# How does the mobility of a fin with unlike facets scale with its shape?

My p-channel silicon fin has (110) sidewalls and a (001) top. How do I combine their hole mobilities, and when can I ignore the top?

## Answer

Treat two sidewalls of height $H$ and a top of width $W$ as independent sheets of length $L$. They have uniform hole densities $p_s,p_t$ and mobilities $\mu_s,\mu_t$, the latter independent of size and bias. Corners and bottom hold no holes. A small drain voltage $V$ gives each sheet the field $V/L$, so with hole charge $q$ the drift currents add to

$$I=q\,(2Hp_s\mu_s+Wp_t\mu_t)\,V/L.$$

Define $\mu_{\rm eff}$ by $I=qP\mu_{\rm eff}V/L$, with $P=2Hp_s+Wp_t$ holes per length. Then

$$\mu_{\rm eff}=\frac{2Hp_s\mu_s+Wp_t\mu_t}{2Hp_s+Wp_t}\;\xrightarrow{\,p_s=p_t\,}\;\frac{2H\mu_s+W\mu_t}{2H+W}.$$

**Scaling.** Dimensional analysis lets $\mu_{\rm eff}/\mu_s$ depend on $W/H$, $p_t/p_s$, $\mu_t/\mu_s$ and $p_sH^2$. The last cancels and the first two merge:

$$f\equiv\frac{\mu_{\rm eff}}{\mu_s}=\frac{1+rx}{1+x},\qquad x=\frac{Wp_t}{2Hp_s},\quad r=\frac{\mu_t}{\mu_s}.$$

Shrinking both dimensions equally at fixed densities leaves $f$ unchanged. The top-to-side charge ratio is $x$; the current ratio is $rx$.

**Limits.** Rearranging $f$ displays each limit with its leading correction:

- Tall fin, $x\ll1$: $f=1+(r-1)x-(r-1)x^2/(1+x)$. Ignoring the top shifts $\mu_{\rm eff}$ by at most $|r-1|x\mu_s$.
- Wide fin, $x\gg1$: $f=r+(1-r)/x-(1-r)/[x(1+x)]$.
- Slow top, $r\ll1/x$: $f=(1+x)^{-1}(1+rx)$. The top's charge dilutes the mobility, and its current adds the relative correction $rx$.
- Fast top, $r\gg1/x$: $f=\frac{rx}{1+x}\left(1+\frac1{rx}\right)$.

**Crossovers.** Charges balance at $x=1$, where $\mu_{\rm eff}$ is the arithmetic mean of the two mobilities. Currents balance at $x=1/r$, where it is their harmonic mean. The sensitivity to shape is

$$S=\frac{\partial\ln f}{\partial\ln x}=\frac{r-1}{1+r+rx+1/x}.$$

The denominator is smallest at $x=r^{-1/2}$. There $\mu_{\rm eff}$ is the geometric mean and $S=(\sqrt r-1)/(\sqrt r+1)$.

**Gate bias.** Let each sheet charge be a common capacitance per area times its overdrive, and zero below threshold. The overdrives are $u>0$ on the sides and $u-\Delta$ on top, with $\Delta>0$. For $u\le\Delta$, $f=1$. Above that, $x=x_0(1-\Delta/u)$ with $x_0=W/2H$. Writing $f_0=f(x_0)$, expansion gives

$$f\simeq1+(r-1)x_0\left(\frac u\Delta-1\right)\quad(u\to\Delta^+),$$

$$f\simeq f_0+\frac{(1-r)x_0}{(1+x_0)^2}\frac{\Delta}{u}\quad(u\gg\Delta).$$

So $f$ tends to the perimeter-weighted value $f_0$, passing halfway from 1 at $u=\Delta(2+x_0)/(1+x_0)$.

**Numbers.** For a model of your fin, assume $\mu_s=$ 200 and $\mu_t=$ 80 cm²/(V s), and take $H=$ 50 nm. Equal densities give:

| Case | $W$ (nm) | $\mu_{\rm eff}$ (cm²/(V s)) | $S$ |
|---|---|---|---|
| Tall fin | 8 | 191 | −0.0431 |
| Equal charges | 100 | 140 | −0.214 |
| Most sensitive | 158 | 126 | −0.225 |
| Equal currents | 250 | 114 | −0.214 |

In the tall fin the top holds 7.41% of the charge and carries 3.10% of the current. The first-order formula gives 190 cm²/(V s).

An assumed $\Delta=$ 0.1 V puts this fin's bias crossover at $u=$ 0.193 V. At $u=$ 0.3 V the model's mobility is 194 cm²/(V s), above the perimeter-weighted value because the slower top holds a smaller share of the holes.

The effective mobility $\mu_{\rm eff}$ is plotted against the top width $W$ on logarithmic axes, for equal densities and $H=$ 50 nm. It falls from the sidewall value $\mu_s=$ 200 cm²/(V s) in a tall fin, where the top can be ignored, toward the top value $\mu_t=$ 80 cm²/(V s) in a wide one. The slope of the curve is $S$, steepest at $W=$ 158 nm, where $\mu_{\rm eff}$ is the geometric mean of the two mobilities.

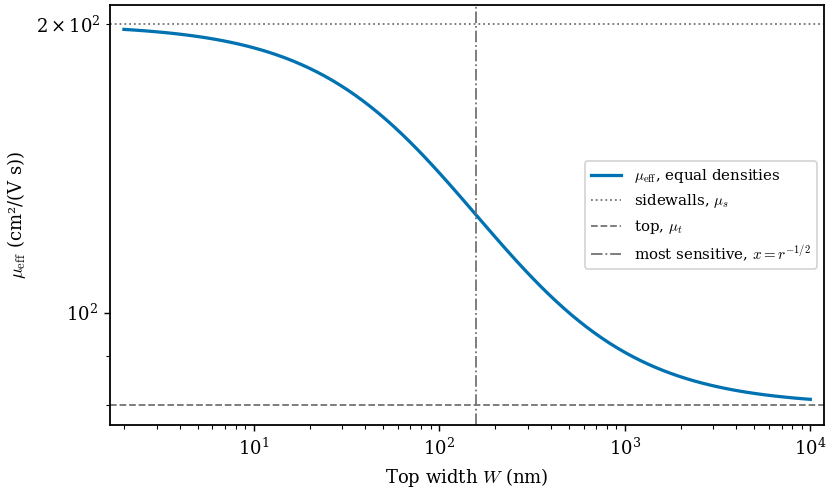

